\section{Edge and corner penalty for a small heat source}

A power cell near the corner of a SiC die heats a solid that is missing on two sides. Let the die fill $x>0$, $y>0$, $z>0$, with $z$ pointing down from the top face. Its conductivity $k$ is taken as constant and isotropic, and $T$ denotes the steady temperature rise above the value far from the cell. The cell is a disc of radius $a$ on the top face, centred at $(d,d,0)$ with $a<d$, and it delivers the power $P$ with uniform flux density $q=P/(\pi a^2)$. The walls $x=0$ and $y=0$ and the rest of the top face are insulated. Thus
\begin{equation}
\nabla^2T=0,\qquad
-k\,\partial_zT\big|_{z=0}=q(x,y),\qquad
\partial_xT\big|_{x=0}=\partial_yT\big|_{y=0}=0,
\label{eq:problem}
\end{equation}
with $q(x,y)=0$ outside the disc and $T\to0$ at infinity. For a single edge the wall $y=0$ is absent, the die extends over all $y$, and the disc is centred at $(d,0,0)$.

These conditions fix $T$. The difference of two solutions has zero flux through every face, so its even extension across the faces is harmonic in all space. It tends to zero at infinity, and the maximum principle makes it vanish.

The resistance is $R=\langle T\rangle/P$, where $\langle\cdot\rangle$ is the average over the disc. With $R_0$ the resistance of the same disc on a half-space without walls, the penalty is $\Delta R=R-R_0$. The claim is that, to leading order in $a/d$,
\begin{equation}
\Delta R_{\text{edge}}=\frac{1}{4\pi kd},\qquad
\Delta R_{\text{corner}}=\frac{1}{4\pi kd}\left(2+\frac{1}{\sqrt2}\right).
\label{eq:claim}
\end{equation}

\subsection{First derivation: reflected sources}

\paragraph{Field of a surface element.} On a half-space without walls, a point source of power $p$ on the top face produces
\begin{equation}
T=\frac{p}{2\pi k r},
\label{eq:point}
\end{equation}
where $r$ is the distance from the source. This function is harmonic for $r>0$. Its $z$-derivative is proportional to $z/r^3$ and vanishes on the top face away from the source. The flux density $p/(2\pi r^2)$ through a hemisphere of area $2\pi r^2$ carries the power $p$.

\paragraph{Walls.} Let the element sit at $(x',y',0)$ in the corner problem. Add equal sources at $(-x',y',0)$, $(x',-y',0)$ and $(-x',-y',0)$. The sum of the four fields is even in $x$ and even in $y$, so its normal derivative vanishes on both walls. The added sources lie outside the die, so inside it the sum has the prescribed source alone. Integration over the disc gives the solution of \eqref{eq:problem}. For a single edge, the source at $(-x',y',0)$ suffices.

\paragraph{Average over the disc.} Write the observation point as $(d+\xi,d+\eta)$ and the source element as $(d+\xi',d+\eta')$. The vectors from the three reflected elements to the observation point are $\mathbf L_j+\mathbf w_j$, with
\begin{equation}
\begin{aligned}
\mathbf L_1&=(2d,0), &\mathbf w_1&=(\xi+\xi',\,\eta-\eta'),\\
\mathbf L_2&=(0,2d), &\mathbf w_2&=(\xi-\xi',\,\eta+\eta'),\\
\mathbf L_3&=(2d,2d), &\mathbf w_3&=(\xi+\xi',\,\eta+\eta').
\end{aligned}
\end{equation}
Both points are averaged independently over the disc, which gives
\begin{equation}
\Delta R_{\text{corner}}=\frac{1}{2\pi k}\sum_{j=1}^{3}
\left\langle\frac{1}{|\mathbf L_j+\mathbf w_j|}\right\rangle .
\label{eq:imageaverage}
\end{equation}
For a uniform disc $\langle\xi^2\rangle=\langle\eta^2\rangle=a^2/4$ and $\langle\xi\eta\rangle=0$. Each component of $\mathbf w_j$ therefore has mean zero and variance $a^2/2$, and the two components are uncorrelated. The distribution of $\mathbf w_j$ is unchanged under $\mathbf w_j\to-\mathbf w_j$, so the odd moments vanish. In the plane,
\begin{equation}
\left(\partial_x^2+\partial_y^2\right)\frac{1}{\sqrt{x^2+y^2}}
=\frac{1}{(x^2+y^2)^{3/2}},
\end{equation}
and the Taylor expansion about $\mathbf L_j$, with $L_j=|\mathbf L_j|$, gives
\begin{equation}
\left\langle\frac{1}{|\mathbf L_j+\mathbf w_j|}\right\rangle
=\frac{1}{L_j}\left[1+\frac{a^2}{4L_j^2}
+O\!\left(\frac{a^4}{L_j^4}\right)\right].
\label{eq:taylor}
\end{equation}

\paragraph{Result.} Two of the distances are $2d$ and the third is $2\sqrt2\,d$. Hence
\begin{equation}
\Delta R_{\text{corner}}=\frac{1}{4\pi kd}
\left[2+\frac1{\sqrt2}
+\frac{a^2}{d^2}\left(\frac18+\frac{1}{32\sqrt2}\right)
+O\!\left(\frac{a^4}{d^4}\right)\right].
\label{eq:cornerfinite}
\end{equation}
For a single edge the term $j=1$ alone remains:
\begin{equation}
\Delta R_{\text{edge}}=\frac{1}{4\pi kd}
\left[1+\frac{a^2}{16d^2}+O\!\left(\frac{a^4}{d^4}\right)\right].
\label{eq:edgefinite}
\end{equation}
The leading terms are \eqref{eq:claim}. The corner penalty exceeds the sum of two edge penalties by $1/(4\sqrt2\,\pi kd)$, the contribution of the diagonal reflection.

\subsection{Second derivation: cosine modes of the die}

\paragraph{Modes.} For $\alpha,\beta>0$ and $\gamma=\sqrt{\alpha^2+\beta^2}$, the function $\cos\alpha x\,\cos\beta y\,e^{-\gamma z}$ is harmonic, has zero flux through both walls and decays with depth. The Fourier cosine theorem represents the heat input as
\begin{equation}
q(x,y)=\frac{4}{\pi^2}\int_0^\infty\!\!\int_0^\infty
Q(\alpha,\beta)\cos\alpha x\,\cos\beta y\;d\alpha\,d\beta,
\end{equation}
\begin{equation}
Q(\alpha,\beta)=\int_0^\infty\!\!\int_0^\infty
q(x,y)\cos\alpha x\,\cos\beta y\;dx\,dy .
\end{equation}
A mode of amplitude $A$ carries the surface flux $k\gamma A\cos\alpha x\cos\beta y$. Matching amplitudes gives
\begin{equation}
T=\frac{4}{\pi^2k}\int_0^\infty\!\!\int_0^\infty
\frac{Q(\alpha,\beta)}{\gamma}\cos\alpha x\,\cos\beta y\,
e^{-\gamma z}\,d\alpha\,d\beta .
\label{eq:modefield}
\end{equation}

\paragraph{Disc factor.} Put $x=d+\xi$ and $y=d+\eta$. In the disc average of $\cos\alpha x\cos\beta y$, terms odd in $\xi$ or $\eta$ vanish by symmetry, so
\begin{equation}
\langle\cos\alpha x\cos\beta y\rangle
=\cos\alpha d\,\cos\beta d\;\langle\cos\alpha\xi\cos\beta\eta\rangle .
\end{equation}
The last average equals $\langle\cos(\alpha\xi+\beta\eta)\rangle$, which by rotation of the disc depends on $\gamma$ alone:
\begin{equation}
\langle\cos\alpha\xi\cos\beta\eta\rangle
=\frac{2}{a^2}\int_0^aJ_0(\gamma r)\,r\,dr
=F(\gamma a),\qquad F(v)=\frac{2J_1(v)}{v}.
\end{equation}
Consequently $Q=P\cos\alpha d\,\cos\beta d\,F(\gamma a)$. Since $F(v)$ falls as $v^{-3/2}$, the function $Q/\gamma$ is absolutely integrable over the $(\alpha,\beta)$ quadrant. The Riemann--Lebesgue lemma then gives $T\to0$ at infinity, so \eqref{eq:modefield} is the required solution.

\paragraph{Resistance.} Averaging \eqref{eq:modefield} over the disc at $z=0$ produces a second factor of the same form:
\begin{equation}
R_{\text{corner}}=\frac{4}{\pi^2k}\int_0^\infty\!\!\int_0^\infty
\cos^2\alpha d\,\cos^2\beta d\,
\frac{F(\gamma a)^2}{\gamma}\,d\alpha\,d\beta .
\end{equation}
Use $\cos^2\alpha d=(1+\cos2\alpha d)/2$, the same identity for $\beta$, and polar coordinates $\alpha=\gamma\cos\phi$, $\beta=\gamma\sin\phi$. The angular integrals follow from
\begin{equation}
\int_0^{\pi/2}\cos(b\cos\phi)\cos(c\sin\phi)\,d\phi
=\frac{\pi}{2}J_0\!\left(\sqrt{b^2+c^2}\right),
\end{equation}
and the result is
\begin{equation}
R_{\text{corner}}=\frac{1}{2\pi k}\int_0^\infty F(\gamma a)^2
\left[1+2J_0(2\gamma d)+J_0(2\sqrt2\,\gamma d)\right]d\gamma .
\label{eq:modecorner}
\end{equation}

For a single edge the source is even in $y$, and $y$ runs over the whole line. The prefactor $4/\pi^2$ becomes $2/\pi^2$, and $\cos^2\beta d$ is replaced by $1$. The same steps yield
\begin{equation}
R_{\text{edge}}=\frac{1}{2\pi k}\int_0^\infty F(\gamma a)^2
\left[1+J_0(2\gamma d)\right]d\gamma .
\label{eq:modeedge}
\end{equation}
As $d\to\infty$ at fixed $a$, the Bessel terms vanish. The term $1$ is therefore the half-space resistance,
\begin{equation}
R_0=\frac{1}{2\pi ka}\int_0^\infty F(v)^2\,dv
=\frac{8}{3\pi^2ka},
\label{eq:Rzero}
\end{equation}
where $\int_0^\infty J_1(v)^2v^{-2}dv=4/(3\pi)$ was used.

\paragraph{Small source.} Each remaining term has the form $\int_0^\infty F(\gamma a)^2J_0(\gamma s)\,d\gamma$ with $s=2d$ or $s=2\sqrt2\,d$. Let $G=F^2$ and $\Phi(u)=\int_0^uJ_0(u')\,du'$. The function $\Phi$ is bounded and tends to $1$. Integration by parts, with $v=\gamma a$, gives
\begin{equation}
\int_0^\infty F(\gamma a)^2J_0(\gamma s)\,d\gamma
=-\frac1s\int_0^\infty G'(v)\,\Phi\!\left(\frac{vs}{a}\right)dv .
\end{equation}
Since $G'$ is integrable, dominated convergence for $a/s\to0$ turns the right side into $G(0)/s=1/s$. Therefore
\begin{equation}
\Delta R_{\text{edge}}\to\frac{1}{2\pi k}\,\frac{1}{2d},\qquad
\Delta R_{\text{corner}}\to\frac{1}{2\pi k}
\left(\frac{2}{2d}+\frac{1}{2\sqrt2\,d}\right),
\end{equation}
which is again \eqref{eq:claim}.

\subsection{A model power cell}

Take a model die with an assumed conductivity of 350 W/(m\,K), a disc of radius 10 $\mu$m and a distance of 50 $\mu$m from each wall. Equation \eqref{eq:Rzero} gives $R_0=$ 77.2 K/W. From \eqref{eq:claim}, one edge adds 4.55 K/W and the corner adds 12.3 K/W. At a power of 0.2 W the mean rise of the disc is 15.4 K without walls, and the corner raises it by a further 2.46 K. The $a^2/d^2$ term in \eqref{eq:cornerfinite} increases the corner penalty by the fraction 0.0022.

Dividing \eqref{eq:claim} by \eqref{eq:Rzero} removes the conductivity:
\begin{equation}
\frac{\Delta R_{\text{corner}}}{R_0}
=\frac{3\pi}{32}\left(2+\frac1{\sqrt2}\right)\frac ad .
\end{equation}
To leading order, a corner penalty equal to the fraction 0.05 of $R_0$ corresponds to a distance of 159 $\mu$m from each wall.

The distance $d$ is varied in the plot of the leading-order penalties \eqref{eq:claim} relative to $R_0$, with the disc radius held at 10 $\mu$m. Both penalties fall as $1/d$, and the corner curve lies above the edge curve throughout. A single edge reaches the marked fraction of 5 % already at 58.9 $\mu$m, while the corner needs 159 $\mu$m.

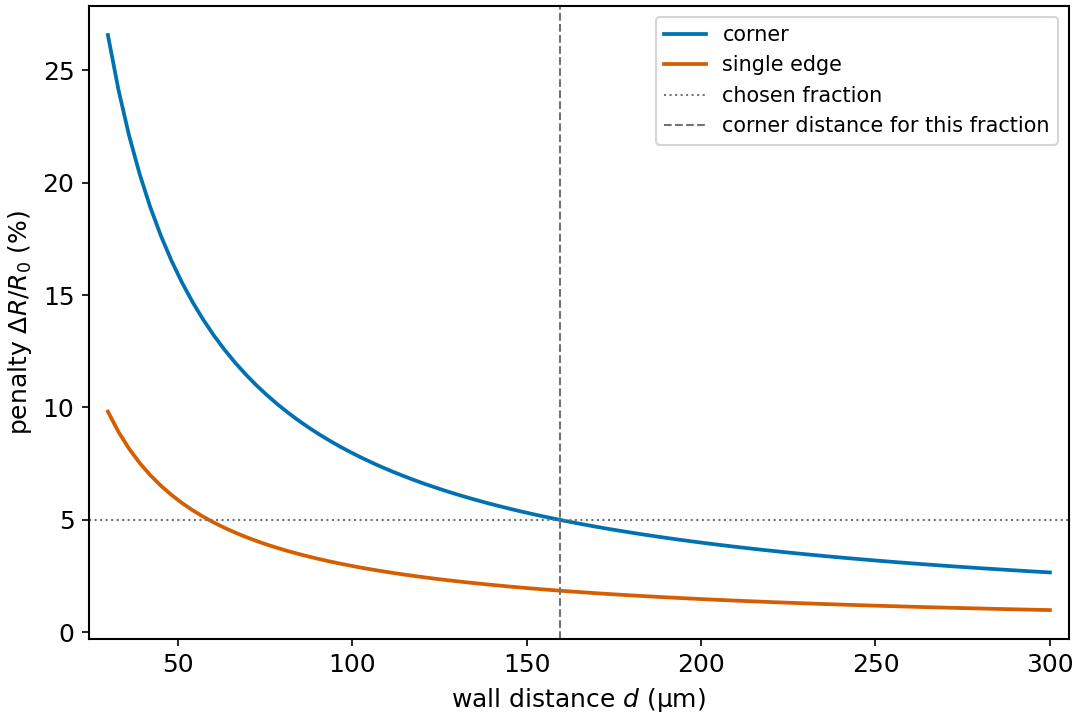

\subsection{What each route assumes}

Both routes assume steady conduction, a constant isotropic $k$, insulated faces, a die unbounded in depth and away from the stated walls, and a prescribed uniform flux over the disc. Both define resistance by the mean disc temperature, and \eqref{eq:claim} follows for $a/d\to0$.

The first route also assumes the point-source field \eqref{eq:point} and superposition. It needs flat walls at a right angle, so that two reflections generate a closed set of four sources with the added ones outside the die. The small-source step expands an inverse distance in the moments of the disc.

The second route assumes neither the point-source field nor any source outside the die. It needs walls on coordinate planes, so that the modes separate, and the completeness of the cosine functions. The finite disc makes the mode integrals converge absolutely, and the small-source limit is taken after the resistance has been formed.